# Grain-number spread of exchange bias in a small element

## Problem

A circular reference-layer element of diameter $D$ = 200 nm consists of a ferromagnetic film on a polycrystalline NiO layer. The NiO grains are columns that tile the element. Each has the interface area $A_g=\pi d^2/4$, with equivalent diameter $d$ = 20 nm.

The element is cooled from 550 K to 300 K while the ferromagnet is held saturated along $+x$, the setting direction. The starting temperature lies above the Néel temperature of bulk NiO, 523 K (compiled value, Fischer 2009), and the final temperature lies below it.

The following parameters are assumed.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Interface coupling energy per area | $J_{\rm ex}$ | 0.1 mJ/m² |
| Saturation magnetisation of the ferromagnet | $M_s$ | 1000 kA/m |
| Thickness of the ferromagnet | $t$ | 2 nm |

The model has five premises. All results below belong to this model and are not measured properties of NiO.

1. **Uniform ferromagnet.** Its magnetisation has one in-plane direction $\mathbf m=(\cos\varphi,\sin\varphi)$. It has no in-plane anisotropy of its own and sits at the energy minimum.
2. **Equal grains.** Grain $i$ has one easy axis in the film plane and an interface moment along that axis, with unit vector $\mathbf s_i=(\cos\theta_i,\sin\theta_i)$. Its coupling energy is $-J_{\rm ex}A_g\,\mathbf m\cdot\mathbf s_i$, with the same $J_{\rm ex}>0$ and $A_g$ for all grains.
3. **Independent, random axes.** The easy axes are statistically independent and uniformly distributed in the plane.
4. **Full setting.** On cooling, each grain takes that one of its two axial directions which has the lower coupling energy for $\mathbf m$ along $+x$.
5. **Rigid grains.** After cooling, the $\mathbf s_i$ stay fixed when the field is swept.

**Conventions.** Units are SI. Fields are quoted as $B=\mu_0H$, in tesla. Angles are measured from $+x$. Brackets $\langle\cdots\rangle$ denote the average over an ensemble of elements with the same geometry and independently drawn axes. The bias is counted positive when the magnetisation curve is shifted towards negative field.

**Tasks.**

(a) Find the number of grains $N$. Derive the bias of one element, and evaluate it for grains that are all aligned with $+x$.

(b) Derive the mean bias and its relative standard deviation between elements.

(c) Evaluate both. Find the element diameter, or else the grain diameter, that brings the relative standard deviation down to 2 %.

(d) Find the spread of the pinning direction for large $N$.

(e) An element fails if its bias is at most 0.8 times the mean. Give the Gaussian estimate of the failing fraction and an upper bound on it. Find a diameter that guarantees a failing fraction below 1 × 10⁻⁹.

(f) Recompute the mean and the spread for three assumed changes, taken one at a time:

- half of the grains have the area $(1-v)A_g$ and half have $(1+v)A_g$, with $v$ = 0.5;
- each grain is set the wrong way with probability $p$ = 0.1;
- the grains form groups of $n$ = 4 that share one axis.

## Solution

### (a) Bias of one element

The element has the area $A=\pi D^2/4$ = 3.14 × 10⁴ nm², and a grain has $A_g$ = 314 nm². The grains tile the element, so

$$N=\frac{A}{A_g}=\left(\frac{D}{d}\right)^2 . \tag{1}$$

Here $N$ = (200 nm / 20 nm)² = 100.

The ferromagnet carries the moment $M_stA$. In an applied field $\mathbf B$, its Zeeman energy and the coupling energies add up to

$$E=-M_stA\,\mathbf m\cdot\mathbf B-J_{\rm ex}A_g\sum_{i=1}^{N}\mathbf m\cdot\mathbf s_i .$$

Both terms are linear in $\mathbf m$. With $A_g/A=1/N$ they combine to

$$E=-M_stA\;\mathbf m\cdot(\mathbf B+\mathbf B_{\rm eb}),$$

$$\mathbf B_{\rm eb}=\frac{B_0}{N}\sum_{i=1}^{N}\mathbf s_i,\qquad B_0=\frac{J_{\rm ex}}{M_st}. \tag{2}$$

By premise 5 the grains thus act as one fixed field $\mathbf B_{\rm eb}$. Its components along and across the setting direction are

$$B_x=\frac{B_0}{N}\sum_{i=1}^{N}\cos\theta_i,\qquad B_y=\frac{B_0}{N}\sum_{i=1}^{N}\sin\theta_i . \tag{3}$$

Apply a field $B$ along $x$. The energy is lowest when $\mathbf m$ is parallel to the total field $(B+B_x,\;B_y)$, so the magnetisation curve is

$$m_x(B)=\frac{B+B_x}{\sqrt{(B+B_x)^2+B_y^2}} . \tag{4}$$

This curve is odd about $B=-B_x$, whatever the value of $B_y$. **The bias, defined as the shift of the curve, is therefore $B_x$.**

For aligned grains all $\theta_i=0$, and $B_x=B_0$. With 1 J/(A m²) = 1 T,

$B_0$ = (1.00 × 10⁻⁴ J/m²) / [(1.00 × 10⁶ A/m) × (2.00 × 10⁻⁹ m)] = 0.0500 T = **50 mT**.

One aligned grain contributes $B_0/N$ = 0.500 mT. This is its coupling energy, 3.14 × 10⁻²⁰ J, divided by the moment of the ferromagnet, 6.28 × 10⁻¹⁷ A m².

### (b) Mean and standard deviation

**Distribution of the angles.** An axis is a line, so its orientation covers an interval of length $\pi$. During cooling the coupling energy of a grain is $-J_{\rm ex}A_g\cos\theta_i$. Premise 4 selects the direction with $\cos\theta_i>0$. With premise 3, each angle then has the probability density

$$\rho(\theta)=\frac1\pi,\qquad -\frac\pi2<\theta<\frac\pi2 .$$

**One grain.** The first two moments of the projection are

$$\langle\cos\theta\rangle=\frac1\pi\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=\frac2\pi ,$$

$$\langle\cos^2\theta\rangle=\frac1\pi\int_{-\pi/2}^{\pi/2}\frac{1+\cos2\theta}{2}\,d\theta=\frac12 .$$

Its variance is

$$\sigma_1^2=\langle\cos^2\theta\rangle-\langle\cos\theta\rangle^2=\frac12-\frac4{\pi^2}, \tag{5}$$

which gives $\sigma_1$ = 0.308.

**Mean of $N$ grains.** The sum in (3) has $N$ terms with equal means. Hence

$$\boxed{\;\langle B_x\rangle=\frac2\pi\,B_0\;} \tag{6}$$

The mean is the fraction $2/\pi$ = 0.637 of the aligned-grain value and does not depend on $N$.

**Variance of $N$ grains.** The square of the sum has $N$ diagonal terms and $N(N-1)$ cross terms. By independence, each cross term averages to $\langle\cos\theta\rangle^2=4/\pi^2$:

$$\langle B_x^2\rangle=\frac{B_0^2}{N^2}\left[\frac N2+N(N-1)\frac4{\pi^2}\right].$$

Subtract $\langle B_x\rangle^2=4B_0^2/\pi^2$:

$$\sigma_x^2=\langle B_x^2\rangle-\langle B_x\rangle^2=\frac{B_0^2}{N}\left(\frac12-\frac4{\pi^2}\right)=\frac{B_0^2\sigma_1^2}{N}. \tag{7}$$

**Relative standard deviation.** Divide (7) by the square of (6):

$$r^2\equiv\frac{\sigma_x^2}{\langle B_x\rangle^2}=\frac1N\,\frac{\pi^2}{4}\left(\frac12-\frac4{\pi^2}\right)=\frac1N\left(\frac{\pi^2}{8}-1\right).$$

Therefore

$$\boxed{\;r=\frac{r_1}{\sqrt N},\qquad r_1=\sqrt{\frac{\pi^2}{8}-1}\;} \tag{8}$$

with $r_1$ = 0.483. No large-$N$ limit was taken, so under premises 1–5 equations (6) and (8) hold for every $N\ge1$.

The scale $B_0$ has cancelled in (8). A stronger coupling or a thinner ferromagnet raises the mean and the standard deviation by the same factor and leaves $r$ unchanged.

### (c) Numbers and size dependence

For the given element:

- Mean bias: $\langle B_x\rangle$ = $(2/\pi)$ × 50 mT = **31.8 mT**.
- Standard deviation: $\sigma_x$ = 50 mT × 0.308 / 10 = **1.54 mT**.
- Relative standard deviation: $r$ = 0.483 / 10 = **4.83 %**.

Inserting (1) in (8) gives the dependence on size:

$$r=r_1\,\frac dD . \tag{9}$$

At fixed grain size, halving the diameter doubles the spread. The table uses $d$ = 20 nm, and the mean is 31.8 mT in every row.

| $D$ (nm) | $N$ | $\sigma_x$ (mT) | $r$ (%) |
|---|---|---|---|
| 40 | 4 | 7.69 | 24.2 |
| 100 | 25 | 3.08 | 9.67 |
| 200 | 100 | 1.54 | 4.83 |
| 400 | 400 | 0.769 | 2.42 |

A target $r\le r_t$ requires

$$N\ge\left(\frac{r_1}{r_t}\right)^2 .$$

For $r_t$ = 2 % the smallest whole number of grains is $N_t$ = 585. By (1) it is reached in either of two ways:

- Keep $d$ = 20 nm and enlarge the element to $D=d\sqrt{N_t}$ = **484 nm**.
- Keep $D$ = 200 nm and refine the grains to $d=D/\sqrt{N_t}$ = **8.27 nm**, with premises 1–5 taken to hold for the smaller grains.

### (d) Spread of the pinning direction

The density $\rho$ is even in $\theta$, and $\sin^2\theta=1-\cos^2\theta$. So

$$\langle\sin\theta\rangle=0,\qquad\langle\sin\theta\cos\theta\rangle=0,\qquad\langle\sin^2\theta\rangle=\frac12 .$$

The transverse field thus has zero mean and is uncorrelated with $B_x$. In $\langle B_y^2\rangle$ the cross terms vanish, which leaves

$$\sigma_y^2=\langle B_y^2\rangle=\frac{B_0^2}{2N}. \tag{10}$$

Here $\sigma_y$ = 3.54 mT, which is 2.30 times $\sigma_x$. By (7) and (10) this ratio is the same for all $N$.

The transverse field rounds the magnetisation curve. By (4), $m_x$ rises from $-1/\sqrt2$ to $+1/\sqrt2$ over a field interval $2|B_y|$. The root-mean-square value of this interval is $2\sigma_y$ = 7.07 mT.

At zero applied field, $\mathbf m$ points along $\mathbf B_{\rm eb}$. Its angle, the pinning direction, is

$$\psi=\arctan\frac{B_y}{B_x}.$$

For large $N$ both components concentrate at their means, since their standard deviations fall as $1/\sqrt N$. Expand about $B_x=\langle B_x\rangle$, $B_y=0$. At that point $\partial\psi/\partial B_x=0$ and $\partial\psi/\partial B_y=1/\langle B_x\rangle$. To leading order in $1/\sqrt N$, therefore, $\psi=B_y/\langle B_x\rangle$ and

$$\sigma_\psi=\frac{\sigma_y}{\langle B_x\rangle}=\frac{\pi}{2\sqrt{2N}} . \tag{11}$$

For the given element, $\sigma_\psi$ = 3.54 mT / 31.8 mT = 0.111 rad = **6.36°**.

**Check.** Adding the mean squares of the two components gives

$$\langle|\mathbf B_{\rm eb}|^2\rangle=B_0^2\left[\frac4{\pi^2}+\frac1N\left(1-\frac4{\pi^2}\right)\right].$$

At $N=1$ this equals $B_0^2$, as (2) requires for a single unit vector. A one-grain element has a fixed magnitude $|\mathbf B_{\rm eb}|$, while its bias $B_x$ has the relative spread $r_1$. Equation (8) thus describes the component along the setting direction, which must be distinguished from the magnitude.

### (e) Fraction of weakly biased elements

Let $f$ = 0.8. The failure threshold is $f\langle B_x\rangle$ = 25.5 mT. In reduced form,

$$X=\frac{B_x}{B_0}=\frac1N\sum_{i=1}^N\cos\theta_i,\qquad c=\frac{2f}{\pi},$$

and the failing fraction $P$ is the probability of $X\le c$, with $c$ = 0.509.

**Gaussian estimate.** The terms of $X$ are independent, identically distributed and of finite variance. By the central limit theorem, the standardised sum tends to a normal variable as $N\to\infty$. The threshold lies

$$z=\frac{1-f}{r}$$

standard deviations below the mean. Replacing the distribution by the normal one gives

$$P_G=\frac12\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right). \tag{12}$$

Here $z$ = 4.14 and $P_G$ = **1.8 × 10⁻⁵**.

**Asymmetry.** With $\langle\cos^3\theta\rangle=4/(3\pi)$, the third central moment of one grain is

$$\mu_3=\frac4{3\pi}-3\cdot\frac2\pi\cdot\frac12+2\left(\frac2\pi\right)^3=\frac{16}{\pi^3}-\frac5{3\pi}.$$

Third central moments of independent terms add. The skewness of $B_x$ is therefore $\mu_3/(\sigma_1^3\sqrt N)$ = −0.0497. It is negative: the distribution is skewed towards weak bias.

**Upper bound (Chernoff).** Take any $\lambda>0$. The quantity $e^{\lambda N(c-X)}$ is positive, and it is at least 1 whenever $X\le c$. Its average is therefore at least $P$. By independence the average factorises over the grains:

$$P\le\left[e^{\lambda c}\,G(\lambda)\right]^N,\qquad G(\lambda)=\frac2\pi\int_0^{\pi/2}e^{-\lambda\cos\theta}\,d\theta .$$

The tightest bound minimises $\lambda c+\ln G(\lambda)$. Setting the derivative to zero gives

$$\int_0^{\pi/2}(\cos\theta-c)\,e^{-\lambda\cos\theta}\,d\theta=0 . \tag{13}$$

Equation (13) says that the mean of $\cos\theta$ under the weight $e^{-\lambda\cos\theta}$ equals $c$. The derivative of this weighted mean with respect to $\lambda$ is minus the weighted variance. The mean therefore falls monotonically, from $2/\pi$ at $\lambda=0$ towards 0 as $\lambda\to\infty$. For $0<c<2/\pi$ there is one root $\lambda_*$, and

$$P\le e^{-NI},\qquad I=-\lambda_*c-\ln G(\lambda_*). \tag{14}$$

The bound holds for every $N$. Numerical solution of (13) gives $\lambda_*$ = 1.26, $G(\lambda_*)$ = 0.484 and $I$ = 0.0816. For the given element,

$P\le$ **2.9 × 10⁻⁴**.

**Comparison of the exponents.** For independent, identically distributed, bounded terms, Cramér's theorem gives $-(\ln P)/N\to I$ as $N\to\infty$. In the same limit (12) gives $-(\ln P_G)/N\to I_G$, where

$$I_G=\frac{z^2}{2N}=\frac{(1-f)^2}{2r_1^2}.$$

Here $I_G$ = 0.0856, which is larger than $I$. At this threshold the ratio $P/P_G$ therefore grows without limit with $N$: for large $N$ the Gaussian estimate is too low.

**Guaranteed size.** The threshold $c$, and with it $I$, does not depend on $N$. By (14), a sufficient condition for $P\le P_t$ is

$$N\ge\frac{\ln(1/P_t)}{I}.$$

For $P_t$ = 1 × 10⁻⁹ the smallest whole number that meets it is $N$ = 254. With $d$ = 20 nm this corresponds to $D=d\sqrt N$ = **319 nm**.

Compared with the Gaussian estimate (12), the Chernoff bound (14) gives the larger failing fraction at every element diameter plotted, for fixed $d$ = 20 nm and $f$ = 0.8, with $N=(D/d)^2$ treated as continuous. Both fall by many orders of magnitude as the element grows, because their exponents scale as $D^2$. The estimate reaches the target $P_t$ at a smaller diameter, but only the crossing of the bound, near $D$ = 319 nm, guarantees it.

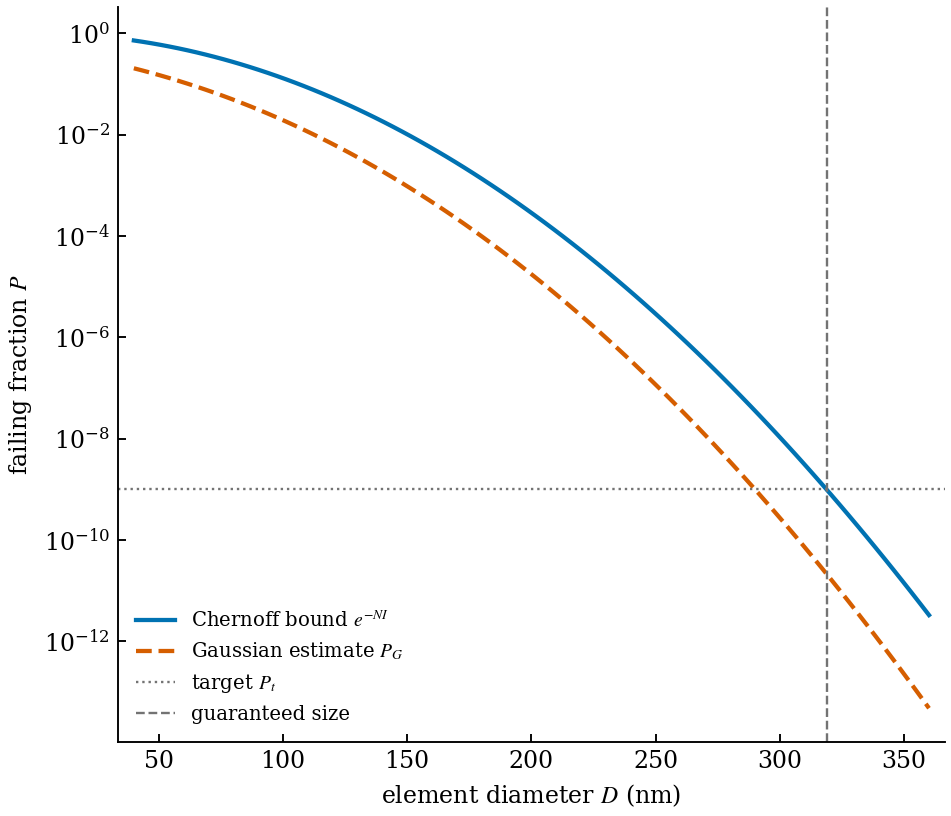

### (f) Unequal, partly set or correlated grains

**General form.** Let grain $i$ have a fixed area $A_i$ and the weight $w_i=A_i/A$, so that $\sum_iw_i=1$. Let $\varepsilon_i=-1$ if the grain is set the wrong way and $\varepsilon_i=+1$ otherwise. The signs are independent of each other and of the angles, and $p<1/2$. The steps that led to (3) now give

$$B_x=B_0\sum_{i=1}^Nw_i\,\varepsilon_i\cos\theta_i .$$

Write $q=\langle\varepsilon_i\rangle=1-2p$. Since $\varepsilon_i^2=1$, one grain has

$$\langle\varepsilon\cos\theta\rangle=\frac{2q}{\pi},\qquad\langle(\varepsilon\cos\theta)^2\rangle=\frac12 .$$

Means add with the weights $w_i$, and variances of independent terms add with the weights $w_i^2$:

$$\langle B_x\rangle=\frac{2q}{\pi}B_0,\qquad r^2=\left(\frac{\pi^2}{8q^2}-1\right)\sum_{i=1}^Nw_i^2 . \tag{15}$$

For $q=1$ and $w_i=1/N$ this reduces to (6) and (8).

**Unequal areas.** Here $q=1$ and $w_i=(1\pm v)/N$, with $N/2$ grains of each kind. Then

$$\sum_iw_i^2=\frac{(1-v)^2+(1+v)^2}{2N}=\frac{1+v^2}{N},\qquad r=r_1\sqrt{\frac{1+v^2}{N}} .$$

The mean is unchanged. The spread is that of $N/(1+v^2)$ = 80 equal grains.

**Partial setting.** Here $w_i=1/N$ and $q$ = 0.800, so

$$r=\frac1{\sqrt N}\sqrt{\frac{\pi^2}{8q^2}-1}.$$

The mean falls by the factor $q$. The variance per grain, $1/2-4q^2/\pi^2$, rises. Both changes increase $r$.

**Shared axes.** Fully set grains with a common axis have the same $\theta_i$ and act as one grain of area $nA_g$. There are $N/n$ independent groups, each of weight $n/N$, so

$$r=r_1\sqrt{\frac nN}.$$

The mean is unchanged.

The four cases for $D$ = 200 nm are:

| Case | $\langle B_x\rangle$ (mT) | $\sigma_x$ (mT) | $r$ (%) |
|---|---|---|---|
| Equal, independent, fully set | 31.8 | 1.54 | 4.83 |
| Unequal areas, $v$ = 0.5 | 31.8 | 1.72 | 5.40 |
| Partial setting, $p$ = 0.1 | 25.5 | 2.45 | 9.63 |
| Shared axes, $n$ = 4 | 31.8 | 3.08 | 9.67 |

The last two cases have nearly the same $r$ but different means. A value of $r$ alone therefore does not distinguish incomplete setting from correlated axes.

Since $v^2\ge0$, $q^2\le1$ and $n\ge1$, none of the three changes can reduce $r$. Within this family of models, (8) is the smallest relative spread at a given number of grains: **4.83 %** for the 200 nm element with 20 nm grains.